# Wichmann–Kroll potential: odd powers, zero charge and the $r^{-5}$ tail

## Conventions and premises

Units are Heaviside–Lorentz with $\hbar=c=1$. The electron has mass $m$ and charge $-e$, with $e>0$ and $e^2=4\pi\alpha$, so that $1/m$ is the reduced Compton wavelength. The electrostatic potential is $\phi$, the field is $\mathbf E=-\nabla\phi$, and the potential energy of an electron is $V=-e\phi$. A positive $V$ that falls with distance is repulsive.

1. The nucleus is a fixed, smooth, spherical charge distribution of total charge $Ze$ confined to $r<R$. Outside it, $\phi=Ze/4\pi r$ and $V=-Z\alpha/r$.
2. The electron field is treated to one loop in this external potential, so the induced field is not fed back into the loop. The response is expanded in powers of $Z$ at fixed nuclear shape, and statements about it hold order by order. No level crosses zero energy as the charge is raised from zero to $Ze$.
3. The loop is regulated by the Pauli–Villars method, which preserves current conservation. Each loop expression is replaced by a sum of copies with masses $m_i$ and weights $c_i$, where $c_0=1$, $m_0=m$ and $\sum c_i=\sum c_im_i^2=\sum c_im_i^4=0$. The auxiliary masses go to infinity after the charge has been renormalised.
4. For $r\gg1/m$ and $r\gg R$, the response is described by the gradient expansion of the loop, a local series in the field and its derivatives.
5. Level shifts are taken to first order in the induced potential, with the wave functions of one electron bound to a point charge and $Z\alpha<1$.

## 1. On "the induced density": what is being expanded

The Dirac Hamiltonian and its eigenfunctions are

$$H[V]=\boldsymbol\alpha\cdot\mathbf p+\beta m+V,\qquad H[V]\,\psi_a=\varepsilon_a\psi_a .$$

The charge density operator is taken in the symmetrised form $-\tfrac e2[\hat\psi^\dagger,\hat\psi]$. In the vacuum the negative levels are filled and the positive ones are empty. A filled level then contributes $-\tfrac e2|\psi_a|^2$ and an empty one $+\tfrac e2|\psi_a|^2$, which gives

$$\rho(\mathbf r)=\frac e2\sum_a\operatorname{sgn}(\varepsilon_a)\,|\psi_a(\mathbf r)|^2 .\tag{1}$$

The sum includes integration over both continua. The same ordering gives the vacuum energy $\mathcal E=-\tfrac12\sum_a|\varepsilon_a|$. A small change of the potential moves each level by $\delta\varepsilon_a=-e\int|\psi_a|^2\,\delta\phi\,d^3r$, and comparison with (1) shows that

$$\delta\mathcal E=\int\rho\,\delta\phi\,d^3r .\tag{2}$$

Equation (2) will fix the sign of the tail.

The nuclear charge enters $H$ through the product $Z\alpha$. The density is therefore a series $\rho=\sum_n\rho_n$ with $\rho_n\propto e(Z\alpha)^n$. The potential energy of an electron in the field of $\rho_n$ has one more factor of $e$, so $V_n\propto\alpha(Z\alpha)^n$. The term $n=1$ is the Uehling potential. The sum of the higher terms is the Wichmann–Kroll potential $V_{\rm WK}$.

## 2. On "the even powers drop out": Furry's theorem from the spectrum

In the standard representation $\alpha_1$, $\alpha_3$ and $\beta$ are real, and $\alpha_2$ is imaginary. The matrix $U=i\beta\alpha_2$ is unitary. It commutes with $\alpha_1$ and $\alpha_3$ and anticommutes with $\alpha_2$ and $\beta$, so

$$U\alpha_j^*U^{-1}=\alpha_j,\qquad U\beta^*U^{-1}=-\beta .$$

Complex conjugation reverses $\mathbf p=-i\nabla$ and leaves the real function $V$ unchanged. Hence

$$U\,H[V]^*\,U^{-1}=-\boldsymbol\alpha\cdot\mathbf p-\beta m+V=-H[-V].\tag{3}$$

If $\psi_a$ is an eigenfunction of $H[V]$ with energy $\varepsilon_a$, then $U\psi_a^*$ is an eigenfunction of $H[-V]$ with energy $-\varepsilon_a$. The two have the same probability density at every point, because $U$ is unitary. In (1), reversing the potential thus keeps each density and reverses each sign factor:

$$\rho(\mathbf r;-Z)=-\rho(\mathbf r;Z).\tag{4}$$

The argument holds for each regulator mass separately, so (4) is a property of the regulated sum. An odd function of $Z$ has no even terms in its series, and therefore

$$\rho=\rho_1+\rho_3+\rho_5+\cdots,\qquad V_{\rm WK}=V_3+V_5+\cdots .$$

The loop for $\rho_n$ has $n$ vertices at which the nuclear potential acts and one at which the density is measured. Even $n$ means an odd total number of vertices, and the vanishing of such loops is Furry's theorem. The Wichmann–Kroll potential starts with the four-vertex loop, at order $\alpha(Z\alpha)^3$.

## 3. On "zero total charge": why the third order differs from the first

The total charge of $\rho_n$ is the limit of its Fourier transform $\tilde\rho_n(\mathbf q)$ as $\mathbf q\to0$. For a static potential,

$$\tilde\rho_n(\mathbf q)=\int\prod_{i=1}^{n-1}\frac{d^3k_i}{(2\pi)^3}\;K^0\,\tilde\phi(\mathbf k_1)\cdots\tilde\phi(\mathbf k_n),\qquad \mathbf k_n=\mathbf q-\sum_{i<n}\mathbf k_i .\tag{5}$$

Here $K^0$ is the time component of the loop kernel $K^\mu$, symmetrised in the $n$ potential vertices. This kernel gives the induced four-current for a time-dependent potential as well.

**The kernel contains a factor $\mathbf q$.** The induced current is conserved for every applied potential, so

$$q_0K^0-\mathbf q\cdot\mathbf K=0 .$$

Differentiate with respect to $q_0$ at fixed $k_1,\dots,k_{n-1}$, and then set all external frequencies to zero. The result is

$$K^0=\mathbf q\cdot\mathbf M,\qquad \mathbf M=\left.\frac{\partial\mathbf K}{\partial q_0}\right|_{q_0=0}.\tag{6}$$

The electron mass justifies the differentiation. With the loop frequency on the imaginary axis at $i\eta$, each static propagator has a denominator of the form $\eta^2+(\mathbf p+\mathbf k)^2+m^2\ge m^2$. The kernel is therefore smooth at small momenta, and its derivatives grow no faster than a power at large momenta.

The loop for $\mathbf M$ has four integrations, $n+1$ propagators and one derivative. Its degree of divergence is $4-(n+1)-1=2-n$. For $n\ge3$ this is negative, and $\mathbf M$ stays finite when the auxiliary masses are removed.

**The Coulomb singularities do not cancel this factor for $n\ge3$.** By premise 1, $\tilde\phi(\mathbf k)=Ze\,F(k)/k^2$, where the form factor has $F(0)=1$ and falls faster than any power of $k$. The form factors absorb the growth of $\mathbf M$. For $q<m$, the integrand of (5) is therefore bounded by a constant times $q\,w(k_1)\cdots w(k_n)$, with

$$w(k)=\frac1{k^2(k^2+m^2)}=\frac1{m^2}\left(\frac1{k^2}-\frac1{k^2+m^2}\right).$$

The second form shows that $w$ is the Fourier transform of

$$W(r)=\frac{1-e^{-mr}}{4\pi m^2r}.$$

By the convolution theorem, the integral over the product of the $w(k_i)$ is the Fourier transform of $W^n$. This function is bounded at the origin and falls as $r^{-n}$. For $n=3$ its transform grows as $\ln(m/q)$ at small $q$, since the radial integral behaves as $\int dr/r$ between $1/m$ and $1/q$. For $n\ge5$ the function is integrable and its transform is bounded. With constants $C_n$, it follows that for $q\ll m$

$$|\tilde\rho_3|\le C_3\,q\ln\frac mq,\qquad |\tilde\rho_n|\le C_n\,q\quad(n\ge5).$$

Both bounds vanish as $q\to0$, so

$$\int\rho_n\,d^3r=0\qquad(n=3,5,\dots).\tag{7}$$

**The first order is different.** For $n=1$ there is no integration in (5) to soften the Coulomb singularity. Isotropy makes $\mathbf M$ proportional to $\mathbf q$, so $K^0\propto q^2$. This cancels the $1/q^2$ of $\tilde\phi$ and leaves a charge proportional to $Ze$. Charge renormalisation absorbs it, by defining $Ze$ as the charge seen from infinity. A rescaling of $e$ that is independent of $Z$ could not absorb a charge proportional to $Z^3$, and (7) shows that no such charge arises.

## 4. On "the four-vertex loop is finite": why it still needs the regulator

A constant $V$ can be removed by a gauge transformation, so it must induce no density. This condition can be checked directly at third order. Insert into (1) the representation

$$\operatorname{sgn}\varepsilon=\frac1\pi\int_{-\infty}^{\infty}d\eta\,\operatorname{Re}\frac1{\varepsilon-i\eta}.$$

For constant $V$ the levels are $\pm\varepsilon_p+V$, each twice degenerate, with $\varepsilon_p=\sqrt{p^2+m^2}$. The term cubic in $V$, before regulation, is

$$\rho_3=-\frac{eV^3}{2\pi}\int d\eta\int\frac{d^3p}{(2\pi)^3}\,4\operatorname{Re}\frac1{(\varepsilon_p-i\eta)^4}.\tag{8}$$

If the $\eta$ integral is done first, the result is zero, because the integrand is the derivative of a function that vanishes at both ends.

To do the momentum integral first, start from the trace of the free resolvent, $\operatorname{tr}(H[0]-z)^{-1}=4z/(p^2+m^2-z^2)$. Its momentum integral is $-(z/\pi)\sqrt{m^2-z^2}$ plus a divergent term linear in $z$. One sixth of the third derivative with respect to $z$ produces the fourth power of the resolvent and removes the linear term. At $z=i\eta$ this gives

$$\int\frac{d^3p}{(2\pi)^3}\,4\operatorname{Re}\frac1{(\varepsilon_p-i\eta)^4}=\frac{m^4}{2\pi(m^2+\eta^2)^{5/2}}.$$

The integral of the right side over $\eta$ is $2/3\pi$. In this order of integration, (8) becomes

$$\rho_3=-\frac{eV^3}{3\pi^2}.\tag{9}$$

The two orders disagree, so the unregulated integral is conditionally convergent. With $V=-Z\alpha/r$, a local term of the form (9) would fall as $r^{-3}$ and carry a logarithmically divergent charge. It is independent of the mass, however, and the condition $\sum c_i=0$ cancels it. Equation (7) refers to the density from which this term has been removed.

## 5. On "the Euler–Heisenberg Lagrangian": where its coefficient comes from

The leading terms of the gradient expansion contain no derivatives of the field, so they can be found in a uniform field. Take a uniform magnetic field $B$, for which the positive Dirac levels are the Landau levels

$$\varepsilon=\sqrt{m^2+p_z^2+2eB\nu},\qquad \nu=0,1,2,\dots$$

The number of states per unit transverse area is $g_\nu\,eB/2\pi$, with $g_0=1$ and $g_\nu=2$ for $\nu\ge1$. The negative levels mirror the positive ones. The induced Lagrangian density of a static field is minus the vacuum energy density, so

$$\mathcal L=\frac{eB}{2\pi}\sum_\nu g_\nu\int\frac{dp_z}{2\pi}\,\varepsilon .$$

Write the square root as

$$\varepsilon=\frac1{2\sqrt\pi}\int_0^\infty\frac{ds}{s^{3/2}}\left(1-e^{-s\varepsilon^2}\right).$$

The first term in the bracket is independent of the mass and cancels in the regulated sum. In the second term, the momentum integral and the level sum are

$$\int\frac{dp_z}{2\pi}\,e^{-sp_z^2}=\frac1{2\sqrt{\pi s}},\qquad\sum_\nu g_\nu e^{-2eBs\nu}=\coth(eBs).$$

With the regulator sum understood, these combine to give

$$\mathcal L=-\frac1{8\pi^2}\int_0^\infty\frac{ds}{s^3}\,e^{-sm^2}\,(eBs)\coth(eBs).\tag{10}$$

Now expand $x\coth x=1+x^2/3-x^4/45+\cdots$. The first term does not depend on the field. The second is proportional to the Maxwell term $B^2$ and is absorbed by charge renormalisation. The third gives a convergent integral:

$$\mathcal L_4=\frac{e^4B^4}{360\pi^2}\int_0^\infty s\,e^{-sm^2}ds=\frac{e^4B^4}{360\pi^2m^4}=\frac{2\alpha^2}{45m^4}B^4 .$$

The auxiliary masses contribute to this term as $m_i^{-4}$ and drop out in the limit.

By Lorentz invariance and parity, each order of $\mathcal L$ is a polynomial in $B^2-E^2$ and $(\mathbf E\cdot\mathbf B)^2$. The second invariant vanishes in a purely magnetic field and in a purely electric one. The electric case therefore follows from the replacement $B^2\to-E^2$, which leaves the sign of the quartic term unchanged:

$$\mathcal L_4=\frac{2\alpha^2}{45m^4}E^4 .\tag{11}$$

## 6. On "the tail is repulsive": from the Lagrangian to the potential

Define the polarisation $\mathbf P=\partial\mathcal L_4/\partial\mathbf E$. For a variation $\delta\phi$ confined to the far region, an integration by parts gives

$$\delta\mathcal E=-\int\mathbf P\cdot\delta\mathbf E\,d^3r=\int\mathbf P\cdot\nabla\delta\phi\,d^3r=-\int(\nabla\cdot\mathbf P)\,\delta\phi\,d^3r .$$

Comparison with (2) yields $\rho_3=-\nabla\cdot\mathbf P$. By premise 2, $\mathbf P$ is evaluated in the nuclear field $E=Ze/4\pi r^2$. It points outward and has the magnitude

$$P=\frac{8\alpha^2}{45m^4}\left(\frac{Ze}{4\pi r^2}\right)^3=\frac{e\,(Z\alpha)^3}{90\pi^2m^4r^6},$$

where $e^2=4\pi\alpha$ has been used. The density in the far region is then

$$\rho_3(r)=-\frac1{r^2}\frac{d}{dr}\left(r^2P\right)=\frac{2e\,(Z\alpha)^3}{45\pi^2m^4r^7}.\tag{12}$$

This density is positive, and the charge it places outside the radius $r$ is $4\pi r^2P(r)$.

Gauss's law requires the charge inside $r$, which includes the region near the nucleus where premise 4 does not apply. Equation (7) supplies it. Since the total is zero, the inner charge is the negative of the outer charge:

$$Q_3(r)=-4\pi r^2P=-\frac{2e}{45\pi}\,\frac{(Z\alpha)^3}{(mr)^4}.\tag{13}$$

A nonzero total would add a constant to (13) and a $1/r$ term to the potential. The zero-charge theorem is thus the step that makes the $r^{-5}$ term the leading one.

The induced radial field is $Q_3/4\pi r^2$. With the potential set to zero at infinity, the potential energy of the electron is

$$V_{\rm tail}(r)=-e\int_r^\infty\frac{Q_3(r')}{4\pi r'^2}\,dr'=\frac{2\alpha(Z\alpha)^3}{45\pi m^4}\int_r^\infty\frac{dr'}{r'^6},$$

that is,

$$\boxed{V_{\rm tail}(r)=+\frac2{225}\,\frac\alpha\pi\,\frac{(Z\alpha)^3}{m^4r^5}}\tag{14}$$

The enclosed induced charge is negative. It weakens the attraction of the nucleus, and so the tail is repulsive.

**The other terms of the expansion fall faster.** Consider a term with $N$ factors of the field and $d$ additional derivatives. Furry's theorem makes $N$ even. The $N+d$ vector indices must be contracted in pairs, so $d$ is even too. In a Coulomb field the polarisation from this term scales as $r^{-2(N-1)-d}$, and its potential as $r^{-(2N-3+d)}$.

- The terms with $N=2$ that remain after renormalisation give a polarisation built from powers of $\nabla^2$ acting on $\mathbf E$. This vanishes outside the nucleus, so the Uehling potential has no power-law tail.
- The term with $N=4$ and $d=0$ gives (14).
- The terms with $N=4$ and $d=2$ scale as $r^{-7}$, of relative order $(mr)^{-2}$.
- The term with $N=6$ and $d=0$ scales as $r^{-9}$, of relative order $(Z\alpha)^2/(mr)^4=(eE/m^2)^2$.

Equation (14) is therefore the leading term of the whole Wichmann–Kroll potential for $mr\gg1$ and $r\gg R$.

## 7. On "high-$l$ levels shift as $\alpha(Z\alpha)^8$": which $l$, and in what limit

From here on, $n$ is the principal quantum number and $l$ the orbital quantum number. At fixed nuclear shape, write

$$V_3(r)=\alpha(Z\alpha)^3\,m\,v(mr),$$

with $v$ independent of $Z$. For a smooth nucleus $v(x)$ is bounded, and by (14) it approaches $2/(225\pi x^5)$ at large $x$. There is therefore a constant $C$ such that $|v(x)|\le C/x^5$ for all $x$.

Measure the radius in units of the Bohr radius of the ion, $y=Z\alpha\,mr$. The Schrödinger radial probability density $p_{nl}(y)$ is then independent of $Z$, and the shift is

$$\Delta E=\alpha(Z\alpha)^8\,m\int_0^\infty p_{nl}(y)\,\frac{v(y/Z\alpha)}{(Z\alpha)^5}\,dy .$$

The integrand is bounded by $C\,p_{nl}(y)/y^5$. Near the origin $p_{nl}\propto y^{2l+2}$, so the bound behaves as $y^{2l-3}$ and is integrable for $l\ge2$. For these levels the dominated convergence theorem allows $v$ to be replaced by its tail as $Z\alpha\to0$:

$$\Delta E\to\frac2{225}\,\frac\alpha\pi\,(Z\alpha)^8\,m\,\langle y^{-5}\rangle_{nl}.\tag{15}$$

Three powers of $Z\alpha$ come from the loop and five from the size of the orbit. The potentials $V_5,V_7,\dots$ obey a bound of the same form with additional factors of $(Z\alpha)^2$, so they do not change this limit. For $l=0$ and $l=1$ the moment $\langle y^{-5}\rangle$ diverges at the origin, and (14) does not by itself determine the shift.

The moment follows from Kramers' relation for hydrogenic states, valid when the moments in it converge:

$$\frac{k+1}{n^2}\langle y^k\rangle-(2k+1)\langle y^{k-1}\rangle+\frac k4\left[(2l+1)^2-k^2\right]\langle y^{k-2}\rangle=0 .$$

Put $L=l(l+1)$ and start from the hydrogenic value $\langle y^{-2}\rangle=2/[n^3(2l+1)]$. The choices $k=-1,-2,-3$ give in turn

$$\langle y^{-3}\rangle=\frac{\langle y^{-2}\rangle}{L},\qquad\langle y^{-4}\rangle=\frac{2(3n^2-L)}{n^2(4L-3)}\langle y^{-3}\rangle,$$

$$3(L-2)\langle y^{-5}\rangle=5\langle y^{-4}\rangle-\frac2{n^2}\langle y^{-3}\rangle .$$

Eliminating the lower moments leaves

$$\langle y^{-5}\rangle_{nl}=\frac{4\,(5n^2-3L+1)}{n^5\,(2l+1)\,L\,(L-2)\,(4L-3)}.\tag{16}$$

This is positive for $2\le l<n$, so the tail raises each of these levels. For the $3d$ level it equals $(2/3)^5/6!$.

## 8. On "the $3d_{5/2}$ level": the same average with Dirac functions

Let $g/r$ and $f/r$ be the large and small radial components, and let $\kappa$ be the Dirac angular quantum number, with $|\kappa|=j+\tfrac12$ and $\kappa<0$ for $j=l+\tfrac12$. In the field of a point charge,

$$g'=-\frac\kappa rg+\left(\varepsilon+m+\frac{Z\alpha}r\right)f,\qquad f'=\frac\kappa rf-\left(\varepsilon-m+\frac{Z\alpha}r\right)g .$$

Near the origin both functions behave as $r^\gamma$, with $\gamma=\sqrt{\kappa^2-(Z\alpha)^2}$. The integrand of $\langle r^{-5}\rangle$ then behaves as $r^{2\gamma-5}$, and convergence requires $\gamma>2$. For $0<Z\alpha<1$ this fails when $|\kappa|\le2$ and holds when $|\kappa|\ge3$. The lowest level for which the Dirac average of (14) exists is therefore $3d_{5/2}$, with $\kappa=-3$.

This state has no radial node. Try $g=r^\gamma e^{-\lambda r}$ and $f=-bg$ with constant $b$. Matching the terms in $1/r$ and the constant terms in the two equations gives four conditions:

$$\gamma+\kappa=-bZ\alpha,\qquad b(\gamma-\kappa)=Z\alpha,\qquad\lambda=b(m+\varepsilon),\qquad b\lambda=m-\varepsilon .$$

For $\kappa=-3$, the first two give $\gamma$ and $b$, and the last two then give $\varepsilon$ and $\lambda$:

$$\gamma=\sqrt{9-(Z\alpha)^2},\qquad b=\frac{Z\alpha}{3+\gamma},\qquad\varepsilon=\frac{m\gamma}3,\qquad\lambda=\frac{Z\alpha\,m}3 .$$

The radial density $g^2+f^2$ is proportional to $r^{2\gamma}e^{-2\lambda r}$, and the factor $1+b^2$ cancels on normalisation. Each moment is a ratio of gamma functions:

$$\langle r^k\rangle=\frac{\Gamma(2\gamma+1+k)}{(2\lambda)^k\,\Gamma(2\gamma+1)}.$$

Define the tail shift $\Delta E_{\rm tail}$ as the average of (14), continued to all radii, in this state. Setting $k=-5$ and using $\Gamma(x+1)=x\,\Gamma(x)$ five times gives

$$\Delta E_{\rm tail}=\frac2{225}\,\frac\alpha\pi\,\frac{(2/3)^5\,(Z\alpha)^8\,m}{2\gamma(2\gamma-1)(2\gamma-2)(2\gamma-3)(2\gamma-4)}.\tag{17}$$

As $Z\alpha\to0$, $\gamma\to3$ and the product in the denominator tends to $6!$. This reproduces (15) and (16) for the $3d$ level.

The integrand of the shift is proportional to $r^{2\gamma-5}e^{-2\lambda r}$. It peaks at $r_*=(2\gamma-5)/2\lambda$, and the share of the shift that comes from radii below $r_0$ is

$$S(r_0)=\frac1{\Gamma(2\gamma-4)}\int_0^{2\lambda r_0}t^{2\gamma-5}e^{-t}\,dt .\tag{18}$$

## 9. Numerical illustration: $3d_{5/2}$ in Pb$^{81+}$

The ion has one electron and $Z$ = 82, so $Z\alpha$ = 0.5984 and $\gamma$ = 2.9397. Ordinary units are restored with the rest energy $mc^2$ = 5.110 × 10⁵ eV and the length $\hbar/mc$ = 0.3862 pm.

| Quantity | Formula | Value |
|---|---|---|
| Binding energy | $m(1-\gamma/3)$ | 1.03 × 10⁴ eV |
| Mean radius | $(2\gamma+1)/2\lambda$ | 6.66 pm |
| Peak of the shift integrand | $r_*$ | 0.851 pm |
| Tail potential at the mean radius | (14) | 1.48 × 10⁻⁶ eV |
| Shift at leading order in $Z\alpha$ | (15), (16) | 3.17 × 10⁻⁵ eV |
| Tail shift with Dirac functions | (17) | 3.79 × 10⁻⁵ eV |

The Dirac value is 1.20 times the leading-order value. The increase arises because $\gamma<3$ lowers each of the five factors in the denominator of (17).

Which radii produce the tail shift? The figure shows the integrand of the shift and the radial density of the $3d_{5/2}$ state against $mr$ for $Z$ = 82, each normalised to unit area. Most of the shift arises on the inner flank of the orbit, within several reduced Compton wavelengths of the nucleus, where the electron is seldom found.

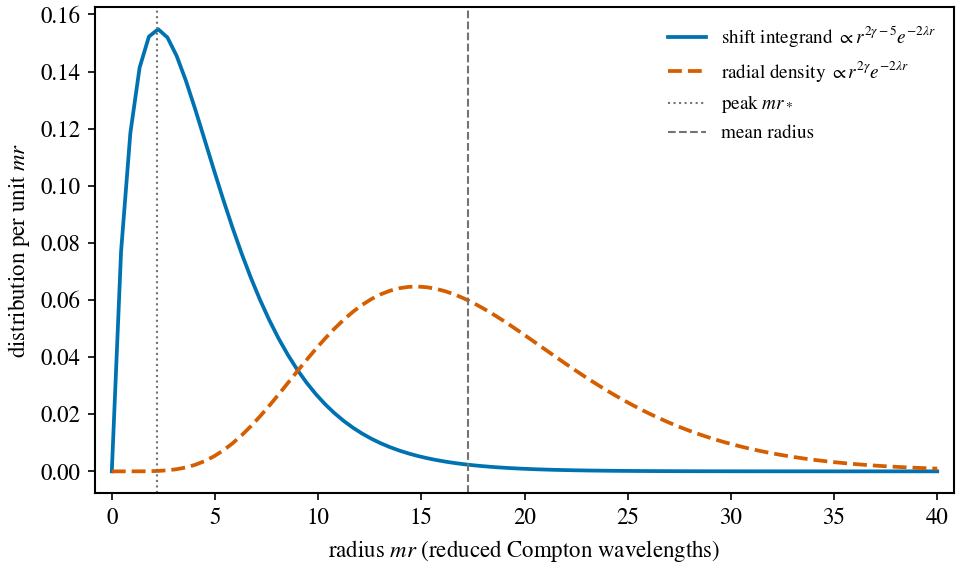

The mean radius is 17.2 reduced Compton wavelengths, but the weight $r^{-5}$ moves the peak of the integrand in to $mr_*$ = 2.20. By (18), 7.7% of the shift comes from $mr<1$ and 37% from $mr<3$. Since (14) was derived for $mr\gg1$, these parts rest on its continuation inward, and the result is the shift due to the tail potential as defined in (17). That potential raises the $3d_{5/2}$ level of Pb$^{81+}$ by 3.79 × 10⁻⁵ eV, which reduces its binding energy by a fraction 3.69 × 10⁻⁹.